Variance of the threshold shift when the number of precursor sites is fixed

Result

Let every device of an ensemble contain exactly M traps. Each trap is occupied with probability p, and an occupied trap adds an exponentially distributed step of mean h to the threshold shift. Under the independence premises below, the variance of the shift across devices divided by its mean is

Var(D)/E(D) = h(2 − p), 0 < p ≤ 1.

The ratio tends to 2h as p → 0 and equals h at p = 1. If the number of precursor sites is instead Poisson distributed from device to device, the ratio is 2h at every p.

Premises and conventions

D is the magnitude of the threshold-voltage shift of one device, counted from a fresh state in which all its traps are empty. E and Var denote the mean and variance over the ensemble, all devices being read after the same stress. They are population values, so they contain no sampling error from a finite number of devices.

(1) Every device has the same number M ≥ 1 of traps.
(2) Trap i has an occupation variable Bᵢ, equal to 1 with probability p and to 0 with probability 1 − p.
(3) Trap i has a step height Xᵢ with probability density exp(−x/h)/h for x ≥ 0.
(4) All the Bᵢ and Xᵢ are mutually independent.
(5) Steps add, so D = B₁X₁ + B₂X₂ + … + B_M X_M.

Step 1: one trap

The exponential density has the moments

E(X) = ∫₀^∞ x exp(−x/h)/h dx = h,
E(X²) = ∫₀^∞ x² exp(−x/h)/h dx = 2h².

Let Y = BX be the contribution of one trap. Because B is 0 or 1, B² = B. Independence of B and X then gives

E(Y) = E(B)E(X) = ph,
E(Y²) = E(B²)E(X²) = 2ph².

The variance of one contribution is therefore

Var(Y) = 2ph² − p²h² = h²p(2 − p).

The term −p²h² is the square of the mean. It is of second order in p, whereas the first term is of first order, which is why the reduction disappears from the ratio as p → 0.

Step 2: M traps

The M contributions are independent and identically distributed. Their means add, and by independence their variances add as well:

E(D) = Mph,
Var(D) = Mh²p(2 − p).

For p > 0 the mean is nonzero and the quotient is

Var(D)/E(D) = h(2 − p).

M cancels. The ratio depends on the fraction of traps that are filled, not on how many traps there are.

Step 3: the same result from the full distribution

The Laplace transform of the distribution of D provides a second route. For one trap,

E[exp(−sY)] = 1 − p + p/(1 + hs) = [1 + (1 − p)hs]/(1 + hs), s ≥ 0.

By independence the transform of D is the M-th power of this expression. Its logarithm is

L(s) = M ln[1 + (1 − p)hs] − M ln(1 + hs).

The mean is −L′(0) and the variance is L″(0). Differentiation gives

−L′(0) = Mh − M(1 − p)h = Mph,
L″(0) = Mh² − M(1 − p)²h² = Mh²p(2 − p),

in agreement with Step 2. At p = 1 the transform is (1 + hs)^(−M), which belongs to a gamma distribution of shape M and scale h. Its mean is Mh and its variance Mh², so the ratio is h.

Step 4: where the reduction comes from

Let K = B₁ + … + B_M be the number of occupied traps in a device. Given K, the shift is a sum of K independent exponential steps, with mean Kh and variance Kh². The law of total variance gives

Var(D) = h²E(K) + h²Var(K).

The first term is the spread of the step heights and the second is the spread of the number of charged traps. With M fixed, K is binomial, with E(K) = Mp and Var(K) = Mp(1 − p). Hence

step-height part: Mph²,
count part: Mp(1 − p)h².

Divided by the mean Mph, these parts contribute h and h(1 − p). The count part vanishes at p = 1, because every device then has exactly M charged traps. The step-height part remains, and it supplies the limiting value h.

Step 5: a random number of precursors

Replace premise (1) by a random number N of traps per device, with finite variance and positive mean, independent of all occupations and step heights. Given N, Step 2 applies with M replaced by N:

E(D | N) = Nph,
Var(D | N) = Nh²p(2 − p).

The law of total variance now reads

Var(D) = E[Var(D | N)] + Var[E(D | N)]
= E(N)h²p(2 − p) + p²h²Var(N).

Define F = Var(N)/E(N). Division by E(D) = E(N)ph yields

Var(D)/E(D) = h[2 − p + pF] = h[2 − (1 − F)p].

A fixed count has F = 0 and returns h(2 − p). A Poisson count has Var(N) = E(N), hence F = 1, and the ratio is 2h for every p > 0.

The Poisson case has a stronger property. Let m = E(N), and let g(s) be the one-trap transform of Step 3. Averaging g(s)^N over the Poisson distribution gives

E[exp(−sD)] = exp{m[g(s) − 1]} = exp[−mp·hs/(1 + hs)].

Here m and p enter through their product alone. At a given h, the distribution of D in a Poisson ensemble therefore cannot separate many precursors with low occupation from few precursors with high occupation. The fixed-count ensemble can make this distinction, as the next step shows.

Step 6: extracting h and M from an ensemble

Write μ = E(D) and r = Var(D)/E(D). For a fixed count, ph = μ/M, so the result becomes

r = 2h − μ/M.

As p changes during stress while h and M stay the same, r plotted against μ is a straight line with intercept 2h and slope −1/M. When M is known, one readout gives the mean step:

h = (r + μ/M)/2.

When M is unknown, two readouts with different means give it:

M = (μ₂ − μ₁)/(r₁ − r₂).

Applying the Poisson relation h = r/2 to a fixed-count ensemble gives h(1 − p/2) instead of h. The extracted step is too small by the fraction p/2, which reaches one half at saturation.

Step 7: traps with unequal occupation probabilities

Two ways of introducing unequal probabilities must be kept apart.

(a) Site i has its own probability pᵢ, and the same list p₁, …, p_M is used in every device. Adding the one-trap results gives

Var(D)/E(D) = h(2 − Σpᵢ²/Σpᵢ).

With the average p̄ = Σpᵢ/M > 0 and the identity Σpᵢ² = Mp̄² + Σ(pᵢ − p̄)², this is

Var(D)/E(D) = h[2 − p̄ − Σ(pᵢ − p̄)²/(Mp̄)].

The ratio lies below h(2 − p̄) unless all the pᵢ are equal.

(b) The probability is drawn afresh for every trap in every device, independently of the other traps and of the step heights, from one distribution of mean p̄ > 0. Averaged over this draw, each Bᵢ equals 1 with probability p̄, and the traps remain independent. Premises (2) to (4) hold with p = p̄, and the ratio is h(2 − p̄).

A simulation script must therefore specify whether the list of probabilities is shared by all devices or redrawn, since the two choices give different variances at the same mean.

Numerical illustration: simulated ensemble with a prescribed trap count

Consider a model ensemble in which every device is assigned M = 20 traps, with an assumed mean step h = 2 mV. It is read at three stages of stress, with occupation probabilities 0.1, 0.5 and 0.9. For comparison, a second ensemble has a Poisson number of precursors with mean 20 and the same h and p. The two ensembles have the same mean shift at each stage. The values below are the population values that the formulas assign to this model.

Stage 1, p = 0.1
Mean shift: 4 mV
Standard deviation, fixed count: 3.90 mV
Standard deviation, Poisson count: 4 mV
Variance over mean, fixed count: 3.80 mV
Variance over mean, Poisson count: 4 mV

Stage 2, p = 0.5
Mean shift: 20 mV
Standard deviation, fixed count: 7.75 mV
Standard deviation, Poisson count: 8.94 mV
Variance over mean, fixed count: 3 mV
Variance over mean, Poisson count: 4 mV

Stage 3, p = 0.9
Mean shift: 36 mV
Standard deviation, fixed count: 8.90 mV
Standard deviation, Poisson count: 12 mV
Variance over mean, fixed count: 2.20 mV
Variance over mean, Poisson count: 4 mV

At stage 3, the Poisson relation h = r/2 applied to the fixed-count ensemble would return a mean step of 1.10 mV. The fixed-count relation h = (r + μ/M)/2 returns 2 mV, the value put into the model. Stages 1 and 3 together give M = (μ₃ − μ₁)/(r₁ − r₃) = 20, which recovers the prescribed trap count.

With a fixed trap count the variance over mean falls linearly as p rises, whereas with a Poisson count it stays constant; both ratios are plotted against p for h = 2 mV. The two lines meet as p → 0 and are furthest apart at p = 1, where the fixed count gives half the Poisson value.

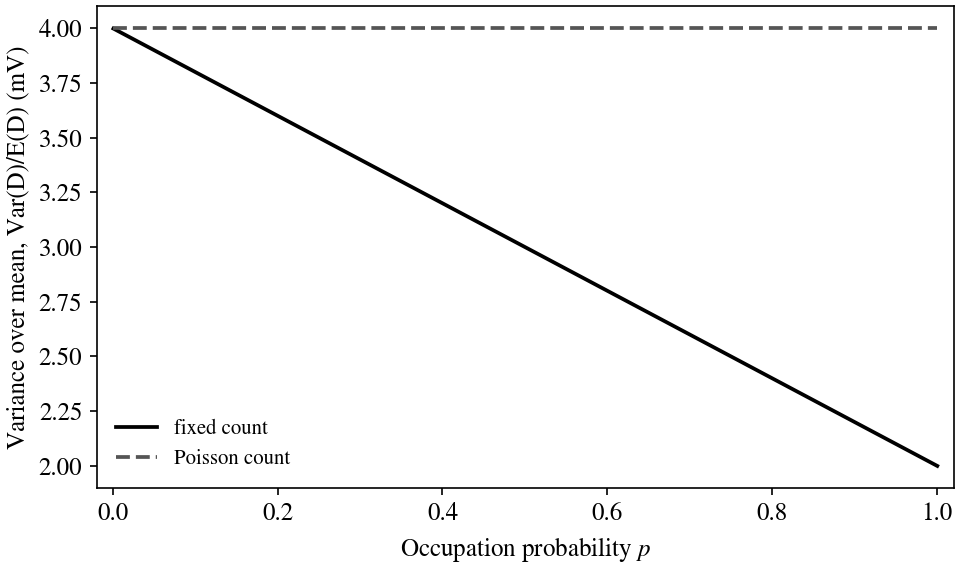

